# Algebraic saturation when several free sites are required

## Problem 1: From counting free sites to a rate law

A gas delivers $J$ molecules per area and time to a flat surface with $N_s$ sites per area. A fraction $\theta$ of the sites is occupied. Each arriving molecule addresses one group of $n$ sites chosen at random. If all $n$ are free, it reacts with probability $s_0$ and fills $\nu$ of them, where $1\le\nu\le n$. Otherwise it leaves. Nothing desorbs, and the occupied sites are randomly rearranged between events. Find the rate law for $\theta$ on a large surface and bring it to a form with no parameter except $n$.

### Solution

**Lecturer.** Start with a finite patch of $N$ sites, of which $M=(1-\theta)N$ are free. What is the probability that a chosen pair is free?

**Student.** The first site is free with probability $M/N$. Given that, the second is free with probability $(M-1)/(N-1)$. That isn't $(1-\theta)^2$.

**Lecturer.** Correct for a finite patch. Now let $N$ grow at fixed $\theta$:

$$\frac{M}{N}\,\frac{M-1}{N-1}\;\longrightarrow\;(1-\theta)^2 .$$

For a group of $n$ sites there are $n$ such factors, and each tends to $1-\theta$. The group is free with probability $(1-\theta)^n$. This step uses the random arrangement, and it is what "mean-field" means here.

**Student.** A dissociating molecule with two atoms has $n=2$. If I also multiply the rate by two because two atoms stick, don't I count the same thing twice?

**Lecturer.** The two numbers answer different questions. The exponent $n$ says how many free sites the event requires. The factor $\nu$ says how many it consumes. There are $s_0J(1-\theta)^n$ events per area and time, each fills $\nu$ sites, and there are $N_s$ sites per area:

$$\frac{d\theta}{dt}=\frac{\nu s_0J}{N_s}(1-\theta)^n .$$

**Student.** Then a molecule that requires two free sites but fills one has the same exponent as the dissociating one?

**Lecturer.** Yes, with half the prefactor if $s_0$, $J$ and $N_s$ are equal. For constant $J$ the prefactor disappears into a dimensionless exposure,

$$x=\frac{\nu s_0J\,t}{N_s},\qquad \frac{d\theta}{dx}=(1-\theta)^n .$$

**Student.** What does $x=1$ mean physically?

**Lecturer.** It is the exposure that would fill every site if the initial rate persisted, because $d\theta/dx=1$ at $\theta=0$.

## Problem 2: Solving the rate law

Solve $d\theta/dx=(1-\theta)^n$ for real $n>1$ and a clean start, $\theta(0)=0$. Give the two-site case and the limit $n\to1$. Then show what happens when the exposure is split into two pulses.

### Solution

**Lecturer.** Use the free fraction $u=1-\theta$. It obeys $du/dx=-u^n$ with $u(0)=1$. Which power of $u$ grows at a constant rate?

**Student.** Let me try $u^{1-n}$:

$$\frac{d}{dx}u^{1-n}=(1-n)\,u^{-n}\,\frac{du}{dx}=(1-n)\,u^{-n}(-u^n)=n-1 .$$

It is constant. But I used $u^{-n}$, which is meaningless if $u$ reaches zero. How do I know it doesn't?

**Lecturer.** Integrate from the start, where $u=1$, and look at the result:

$$u^{1-n}=1+(n-1)x .$$

For every finite $x\ge0$ the right side is finite and at least 1, so $u$ is positive throughout. The manipulation was allowed. Taking the positive root gives

$$\boxed{\theta(x)=1-\bigl[1+(n-1)x\bigr]^{-1/(n-1)}},\qquad n>1 .$$

**Student.** For $n=2$ the bracket is $1+x$ and the exponent is $-1$. So

$$\theta=1-\frac{1}{1+x}=\frac{x}{1+x}.$$

That looks like a Langmuir isotherm. Is this an equilibrium in disguise?

**Lecturer.** No. In the equilibrium isotherm for undissociated adsorption, $\theta=Kp/(1+Kp)$, the variable is a pressure times an equilibrium constant, and adsorption balances desorption. Here $x$ is proportional to time, and desorption is absent by premise. The algebraic form coincides, but the variables differ.

**Student.** And $n=1$? The formula divides by zero there.

**Lecturer.** Take the limit. With $d=n-1$,

$$\lim_{d\to0}(1+d\,x)^{-1/d}=e^{-x},$$

so $\theta\to1-e^{-x}$. This is the solution of $du/dx=-u$, the single-site law.

**Student.** In a deposition recipe I might give two short pulses with a purge between them. Does the second pulse start a new curve?

**Lecturer.** It starts from the free fraction $u_a$ that the first pulse left. The same integration gives

$$u^{1-n}=u_a^{1-n}+(n-1)x_b .$$

Insert $u_a^{1-n}=1+(n-1)x_a$:

$$u^{1-n}=1+(n-1)(x_a+x_b).$$

If the purge leaves the coverage unchanged, two pulses do the work of one pulse with the summed exposure.

## Problem 3: What "saturated" costs

Find the exposure $x_n(\varepsilon)$ that leaves a free fraction $\varepsilon$, with $0<\varepsilon<1$. Show that it grows with $n$. Then find what doubling a long exposure does to the remaining free fraction.

### Solution

**Student.** I set $u=\varepsilon$ and solve for $x$:

$$x_n(\varepsilon)=\frac{\varepsilon^{-(n-1)}-1}{n-1}\quad(n>1),\qquad x_1(\varepsilon)=\ln\frac1\varepsilon .$$

It isn't obvious that the first expression increases with $n$, because the denominator increases too.

**Lecturer.** Go back one step and write the exposure as an integral over the free fraction:

$$x_n(\varepsilon)=\int_\varepsilon^1\frac{dv}{v^n}.$$

For $0<v<1$ the integrand increases with $n$, so the integral does too. All curves start with the same slope in $x$, and the curve with the larger $n$ needs more exposure to reach the same coverage.

| free fraction $\varepsilon$ | $x_1$ | $x_2$ | $x_3$ |
|---|---|---|---|
| 0.1 | 2.30 | 9 | 49.5 |
| 0.01 | 4.61 | 99 | 5000 |
| 0.001 | 6.91 | 999 | 5.00 × 10⁵ |

**Student.** In the first column each row adds the same amount. In the second column the exposure grows roughly tenfold per row. Can I still call a reaction with such a tail self-limiting?

**Lecturer.** Test the definition. The rate $u^n$ tends to zero as $x\to\infty$, and the total uptake tends to $\theta=1$, one full set of sites. The uptake is self-limiting. What the law lacks is a finite exposure at which it is complete. A saturation time needs a stated tolerance $\varepsilon$.

How much more exposure does a stricter tolerance cost? The plot shows $x_n(\varepsilon)$ for $n=1$, 2 and 3, with both axes logarithmic. Toward small $\varepsilon$ the curves for two and three sites become straight lines, the latter twice as steep, while the single-site exposure rises only slowly.

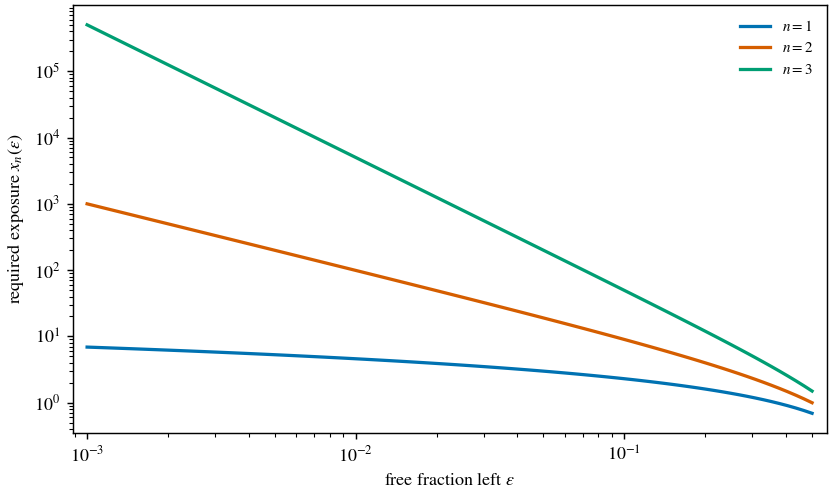

**Student.** Suppose I use a practical test instead. I double the pulse and see how much the coverage changes.

**Lecturer.** Work it out for two sites.

**Student.** The free fraction goes from $1/(1+x)$ to $1/(1+2x)$, so

$$\frac{u(2x)}{u(x)}=\frac{1+x}{1+2x}=\frac12+\frac{1}{2(1+2x)}>\frac12 .$$

Doubling the pulse removes less than half of what was missing, however long the pulse was!

**Lecturer.** For a single site the same ratio is $e^{-2x}/e^{-x}=e^{-x}$, which tends to zero. For general $n>1$ the long-exposure form is

$$u\simeq\bigl[(n-1)x\bigr]^{-1/(n-1)},\qquad \frac{u(2x)}{u(x)}\to2^{-1/(n-1)}\quad(x\to\infty).$$

With three sites the ratio tends to $1/\sqrt2$. This power-law decay of the free fraction is the algebraic saturation.

**Student.** So a small change in coverage on doubling doesn't prove that little is missing?

**Lecturer.** For two sites, the change is $u(x)-u(2x)$, which is less than $u(x)/2$. The amount still missing, $u(2x)$, is more than $u(x)/2$. The missing part therefore exceeds the change you saw.

## Problem 4: What the random rearrangement does

Replace the surface by a long straight row of sites. Each molecule addresses a random pair of neighbouring sites and fills both if both are free. The atoms now stay where they land. Find the free fraction after unlimited exposure and compare it with the mean-field result.

### Solution

**Student.** This is my main objection. Two atoms need two neighbouring free sites. Near the end, the free sites could all be isolated. Then how can $\theta$ reach 1?

**Lecturer.** With immobile atoms it doesn't, and the row lets us prove it. Let $E_k$ be the probability that $k$ given consecutive sites are all free. A row has one neighbouring pair per site, so each pair is addressed successfully, if free, at the rate $s_0J/N_s$. Here $J/N_s$ stands for the arrivals per site and time. Measure time by $\tau=s_0Jt/N_s$. Since $\nu=2$, we have $\tau=x/2$.

**Student.** A free string of $k$ sites contains $k-1$ pairs. Filling any of them destroys the string. But a pair can also overlap one end.

**Lecturer.** Such a pair uses one site of the string and the site next to it, so it needs $k+1$ consecutive free sites. There are two ends:

$$\frac{dE_k}{d\tau}=-(k-1)E_k-2E_{k+1},\qquad E_k(0)=1 .$$

**Student.** Every equation calls the next one. The chain never closes.

**Lecturer.** Try $E_k=e^{-(k-1)\tau}E_1$. The derivative of the exponential supplies the first term on the right. What remains is the same equation for every $k$:

$$\frac{dE_1}{d\tau}=-2e^{-\tau}E_1,\qquad E_1=\exp\!\bigl[-2(1-e^{-\tau})\bigr].$$

**Student.** As $\tau\to\infty$ that leaves $E_1=e^{-2}$, a free fraction of 0.135. And $E_2=e^{-\tau}E_1$ goes to zero. The free sites that are left have no free neighbours.

**Lecturer.** Now compare with mean-field. For $k=1$ the row gives $dE_1/dx=-E_2$. Random rearrangement would set $E_2=E_1^2$, and that restores $du/dx=-u^2$. Immobile atoms instead give $E_2=e^{-x/2}E_1$.

**Student.** So at what exposure does the mean-field curve pass below the row's final free fraction?

**Lecturer.** Set $1/(1+x)=e^{-2}$. This gives $x=e^2-1$, which is 6.39. Beyond that exposure, mean-field predicts fewer free sites than the immobile row can ever reach. The algebraic approach to full coverage rests on motion that brings isolated free sites together.

## Problem 5: Dissociative oxygen uptake on ruthenium

Oxygen at 0.01 Pa and 300 K meets a flat model ruthenium surface. Each molecule needs two free sites and leaves one atom on each, with $n=\nu=2$. Assume 10¹⁵ sites per cm$^2$, a clean-surface reaction probability of 0.5, no desorption, and randomly rearranged atoms. Take the gas as ideal and its pressure as constant. The molecular mass is 32.00 amu.

(a) Find the pulse times that leave free fractions of 0.1 and 0.01.

(b) Pulses of $t_p=$ 0.2 s and $2t_p$ are each given to a clean surface. An analyst fits both uptakes with the single-site law. Which saturation uptake does the fit give, and how can a third pulse expose the error?

### Solution to (a)

**Lecturer.** First the flux. An ideal gas with a Maxwell velocity distribution delivers

$$J=\frac{p}{\sqrt{2\pi mk_BT}}$$

molecules per area and time.

**Student.** That is 2.69 × 10¹⁶ cm$^{-2}$ s$^{-1}$. The time for one unit of $x$ is

$$t_1=\frac{N_s}{2s_0J},$$

or 37.2 ms. Then $\theta=x/(1+x)$ becomes

$$\theta(t)=\frac{t}{t+t_1}.$$

So $t_1$ is also the time to half coverage.

**Lecturer.** Now invert for the pulse time:

$$t(\varepsilon)=t_1\left(\frac1\varepsilon-1\right).$$

| free fraction left | two-site pulse (s) | single-site pulse with the same $t_1$ (s) |
|---|---|---|
| 0.1 | 0.335 | 0.0856 |
| 0.01 | 3.68 | 0.171 |

**Student.** These times depend on a reaction probability and a site density that we assumed. Change $s_0$ and the whole table changes. What have I learned about the uptake?

**Lecturer.** Take the ratio of the two pulse times. The scale $t_1$ cancels:

$$\frac{t(\varepsilon_2)}{t(\varepsilon_1)}=\frac{1/\varepsilon_2-1}{1/\varepsilon_1-1}.$$

It is 11 for the two-site law and 2.0 for the single-site law. These ratios follow from the exponent $n$ and the two tolerances. The times in seconds belong to the model with its assumed parameters.

### Solution to (b)

**Student.** I'll call the measured uptakes $m_1$ and $m_2$, in any unit proportional to coverage. The single-site law says $m_1=M(1-q)$ and $m_2=M(1-q^2)$, with $q=e^{-x}$ and $M$ the saturation uptake.

**Lecturer.** Eliminate $q$.

**Student.** We have $2m_1-m_2=M(1-2q+q^2)=M(1-q)^2$, so

$$M_{\text{single}}=\frac{m_1^2}{2m_1-m_2}.$$

Two readings and two unknowns. The fit passes through both points, so nothing warns the analyst.

**Lecturer.** Now do the same with the two-site law. With $m=Mx/(1+x)$, the reciprocal is linear in $1/x$:

$$\frac1m=\frac1M+\frac1{Mx}.$$

**Student.** I take twice the reciprocal at $2x$ and subtract the reciprocal at $x$. The terms with $x$ cancel:

$$\frac{2}{m_2}-\frac{1}{m_1}=\frac1M,\qquad M_{\text{two}}=\frac{m_1m_2}{2m_1-m_2}.$$

The denominators agree, so

$$\frac{M_{\text{single}}}{M_{\text{two}}}=\frac{m_1}{m_2}.$$

The single-site plateau is too low by the ratio of the two readings!

**Lecturer.** Put in the model surface. The short pulse has $x_p=t_p/t_1$, which is 5.38.

| pulse | coverage $\theta$ |
|---|---|
| $t_p$ | 0.843 |
| $2t_p$ | 0.915 |
| $4t_p$ | 0.956 |

The analyst's plateau lies at 0.922 of the true saturation uptake.

**Student.** And the pulse of $4t_p$ lies above that plateau. Is this luck, or does the third pulse expose the error for other values of $x_p$ too?

**Lecturer.** Compare what is missing from full coverage. The false plateau is

$$\frac{\theta_1}{\theta_2}=\frac{1+2x_p}{2(1+x_p)}=1-\frac{1}{2(1+x_p)}.$$

A pulse with exposure $x$ leaves $1/(1+x)$ free. It rises above the false plateau when

$$1+x>2(1+x_p),\qquad\text{that is}\qquad x>1+2x_p .$$

**Student.** For $x=4x_p$ the condition becomes $x_p>1/2$. Our short pulse satisfies it.

**Lecturer.** Then the third reading exceeds a saturation value that the single-site law says cannot be exceeded. The two-site law passes through all three readings with the same $M$ and the same $t_1$:

$$\theta(t)=\frac{t}{t+t_1},\qquad t_1=\frac{N_s}{2s_0J}.$$